\section*{Growth per cycle of a coherently strained III--V film on (001)}

\textbf{Result.} A cubic zinc blende film with free lattice constant $a_f$ grows coherently on a (001) substrate of lattice constant $a_s$. If each cycle adds one complete cation--anion bilayer, the thickness added per cycle is
\begin{equation}
g=\frac{a_f}{2}\left[1-2\,\frac{C_{12}}{C_{11}}\,e\right],\qquad e=\frac{a_s-a_f}{a_f}.
\label{eq:result}
\end{equation}
$C_{11}$ and $C_{12}$ are elastic constants of the film. A negative $e$ means in-plane compression.

\subsection*{1. Premises and conventions}

\begin{itemize}
\item[P1.] \emph{Cycle.} The cation exposure adds one complete cation plane and the anion exposure one complete anion plane. The surface has the same termination and the same structure after every cycle.
\item[P2.] \emph{Coherence.} The film is a single domain without dislocations. Its in-plane lattice translations equal those of the substrate, whose in-plane lattice constant stays at $a_s$.
\item[P3.] \emph{Elasticity.} Strains are small and Hooke's law for a cubic crystal holds. Strain is measured from the free film. The elastic energy is positive for every nonzero strain.
\item[P4.] \emph{Mechanics.} The film is flat, laterally uniform and at rest. No body force acts on it, and its top surface is free of traction.
\item[P5.] \emph{Temperature.} Lattice and elastic constants refer to the temperature at which the thickness is read.
\end{itemize}

Axes $x,y,z$ lie along the cube edges, with $z$ along the growth direction. Tensor shear strains are used, so that $\sigma_{xz}=2C_{44}\varepsilon_{xz}$. Tensile stress and strain are positive.

\subsection*{2. Bilayer height in the free crystal}

In the cubic cell the cations sit at
\begin{equation}
(0,0,0),\quad \left(\tfrac12,\tfrac12,0\right),\quad \left(\tfrac12,0,\tfrac12\right),\quad \left(0,\tfrac12,\tfrac12\right)
\end{equation}
in units of $a_f$. The anions are displaced from them by $(\tfrac14,\tfrac14,\tfrac14)$. Along $z$, cation planes therefore lie at heights $0$ and $\tfrac12$, and anion planes at $\tfrac14$ and $\tfrac34$. One cell height holds two bilayers.

Successive bilayers are connected by the lattice vector
\begin{equation}
\mathbf t=\frac{a_f}{2}\,(0,1,1),
\label{eq:t}
\end{equation}
whose $z$ component, $a_f/2$, is the free bilayer height.

\subsection*{3. Strain imposed by the substrate}

Coherence stretches the in-plane lattice constant from $a_f$ to $a_s$:
\begin{equation}
a_f(1+\varepsilon_{xx})=a_s
\quad\Rightarrow\quad
\varepsilon_{xx}=\varepsilon_{yy}=\frac{a_s-a_f}{a_f}=e .
\end{equation}
For a flat, laterally uniform film the displacement has the form
\begin{equation}
u_x=ex+p(z),\qquad u_y=ey+q(z),\qquad u_z=w(z).
\end{equation}
Differentiation gives the remaining strains:
\begin{equation}
\varepsilon_{xy}=0,\qquad
\varepsilon_{xz}=\tfrac12p'(z),\qquad
\varepsilon_{yz}=\tfrac12q'(z),\qquad
\varepsilon_{zz}=w'(z).
\end{equation}
The substrate fixes $e$. The functions $p$, $q$ and $w$ follow from mechanical equilibrium.

\subsection*{4. Strain along the growth direction}

The stresses depend on $z$ alone, so force balance $\sum_j\partial_j\sigma_{ij}=0$ becomes
\begin{equation}
\frac{d\sigma_{iz}}{dz}=0,\qquad i=x,y,z.
\end{equation}
Each $\sigma_{iz}$ is constant through the film. It vanishes at the free surface and hence everywhere in the film.

\emph{Shear components.} Hooke's law gives
\begin{equation}
\sigma_{xz}=C_{44}\,p'=0,\qquad \sigma_{yz}=C_{44}\,q'=0 .
\end{equation}
Positive elastic energy requires $C_{44}>0$, so $p'=q'=0$: the film does not shear.

\emph{Normal component.} Hooke's law gives
\begin{equation}
\sigma_{zz}=C_{11}\varepsilon_{zz}+C_{12}(\varepsilon_{xx}+\varepsilon_{yy})
=C_{11}\varepsilon_{zz}+2C_{12}e=0 .
\label{eq:szz}
\end{equation}
A strain with $\varepsilon_{zz}$ as its sole component has energy density $C_{11}\varepsilon_{zz}^2/2$, so $C_{11}>0$ and division is allowed:
\begin{equation}
\varepsilon_{zz}=-2\,\frac{C_{12}}{C_{11}}\,e .
\label{eq:ezz}
\end{equation}
The factor 2 counts the two strained in-plane directions.

\emph{Check by energy.} Without shear, the elastic energy density is
\begin{equation}
U=(C_{11}+C_{12})e^2+2C_{12}e\,\varepsilon_{zz}+\tfrac12C_{11}\varepsilon_{zz}^2 .
\end{equation}
At fixed $e$, setting $\partial U/\partial\varepsilon_{zz}=0$ reproduces \eqref{eq:szz}. The second derivative is $C_{11}>0$, so \eqref{eq:ezz} is the minimum. Its energy density is
\begin{equation}
U_{\min}=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)e^2 .
\end{equation}

\subsection*{5. From strain to growth per cycle}

The uniform strain maps the lattice vector \eqref{eq:t} to
\begin{equation}
\mathbf t'=\frac{a_f}{2}\,(0,\;1+e,\;1+\varepsilon_{zz}).
\end{equation}
A relative shift of the cation and anion sublattices leaves lattice vectors unchanged. The strained bilayer height is therefore
\begin{equation}
d=\frac{a_f}{2}(1+\varepsilon_{zz}).
\label{eq:d}
\end{equation}

It remains to connect $d$ with the thickness gained in a cycle. Let the layers next to the interface and the surface have spacings that differ from $d$, and let these two end regions keep their structure once $n_0$ cycles are complete. With $H_0$ the film thickness after $n_0$ cycles,
\begin{equation}
H_n=H_0+(n-n_0)d,\qquad n\ge n_0 .
\end{equation}
The end regions cancel in the difference:
\begin{equation}
g=H_{n+1}-H_n=d .
\end{equation}
Inserting \eqref{eq:ezz} in \eqref{eq:d} gives \eqref{eq:result}. $\blacksquare$

\subsection*{6. Consequences}

\emph{Lattice-constant form.} Substituting the definition of $e$ gives
\begin{equation}
g=\frac{a_f}{2}-\frac{C_{12}}{C_{11}}(a_s-a_f).
\label{eq:linear}
\end{equation}
For $C_{12}>0$, a substrate with $a_s<a_f$ raises the growth per cycle above $a_f/2$, and one with $a_s>a_f$ lowers it.

\emph{Sensitivity.} At fixed elastic constants,
\begin{equation}
\frac{\partial g}{\partial a_s}=-\frac{C_{12}}{C_{11}},\qquad
\frac{\partial g}{\partial a_f}=\frac12+\frac{C_{12}}{C_{11}} .
\end{equation}

\emph{Mass per cycle.} A cation plane holds two sites per area $a_s^2$. If $m$ is the mass of one cation--anion pair, a cycle adds the areal mass
\begin{equation}
\mu=\frac{2m}{a_s^2}.
\end{equation}
At given $a_s$ this gain is independent of the elastic constants, whereas the thickness gain depends on their ratio.

\emph{Density.} The strained film has density $\rho=\mu/g$, and the free film has $\rho_0=4m/a_f^3$. Hence
\begin{equation}
\frac{\rho}{\rho_0}
=\frac{1}{(1+e)^2\left(1-2\frac{C_{12}}{C_{11}}e\right)}
=1-2\left(1-\frac{C_{12}}{C_{11}}\right)e+O(e^2).
\end{equation}
The matrix that connects the three normal stresses to the three normal strains has eigenvalues $C_{11}+2C_{12}$, once, and $C_{11}-C_{12}$, twice. Positive elastic energy makes both positive, so $C_{11}>C_{12}$. To first order, in-plane compression makes the film denser even though $\varepsilon_{zz}$ may be positive.

\subsection*{7. Numerical illustration: a model of GaP on Si(001)}

The film has the compiled GaP values $C_{11}=140$ GPa and $C_{12}=62$ GPa (M. R\aa sander 2015). The lattice constants are assumed model parameters: $a_f=5.45$ \AA\ for the film and $a_s=5.43$ \AA\ for the substrate. The results below belong to this model.

The misfit strain and the strain along the growth direction are
\begin{equation}
e=-0.367\,\%,\qquad
\varepsilon_{zz}=-2\,\frac{C_{12}}{C_{11}}\,e=0.325\,\%.
\end{equation}
The film is compressed in the plane and extended along $z$. Equation \eqref{eq:result} gives
\begin{equation}
g=2.734\ \text{\AA\ per cycle},
\end{equation}
compared with $a_f/2=2.725$ \AA\ for the free film. The increase is 0.00886 \AA\ per cycle.

The growth per cycle falls linearly with increasing substrate lattice constant and crosses the free bilayer height at $a_s=a_f$. The plot shows \eqref{eq:result} as a function of $a_s$, with $a_f=5.45$ \AA, $C_{11}=140$ GPa and $C_{12}=62$ GPa held fixed. The vertical line marks the model substrate, which lies on the compressive side of the crossing.

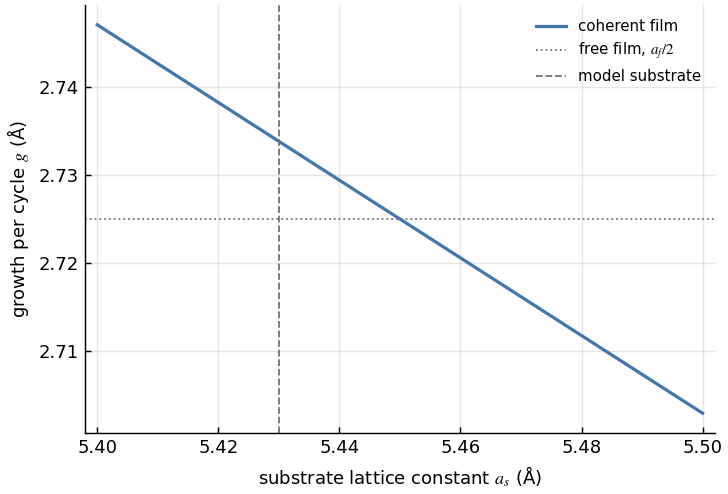

With $n\ge n_0$, a further 50 cycles add 13.67 nm. The same number of free bilayers would measure 13.62 nm. Each cycle deposits $2/a_s^2=6.78$ cation--anion pairs per nm$^2$.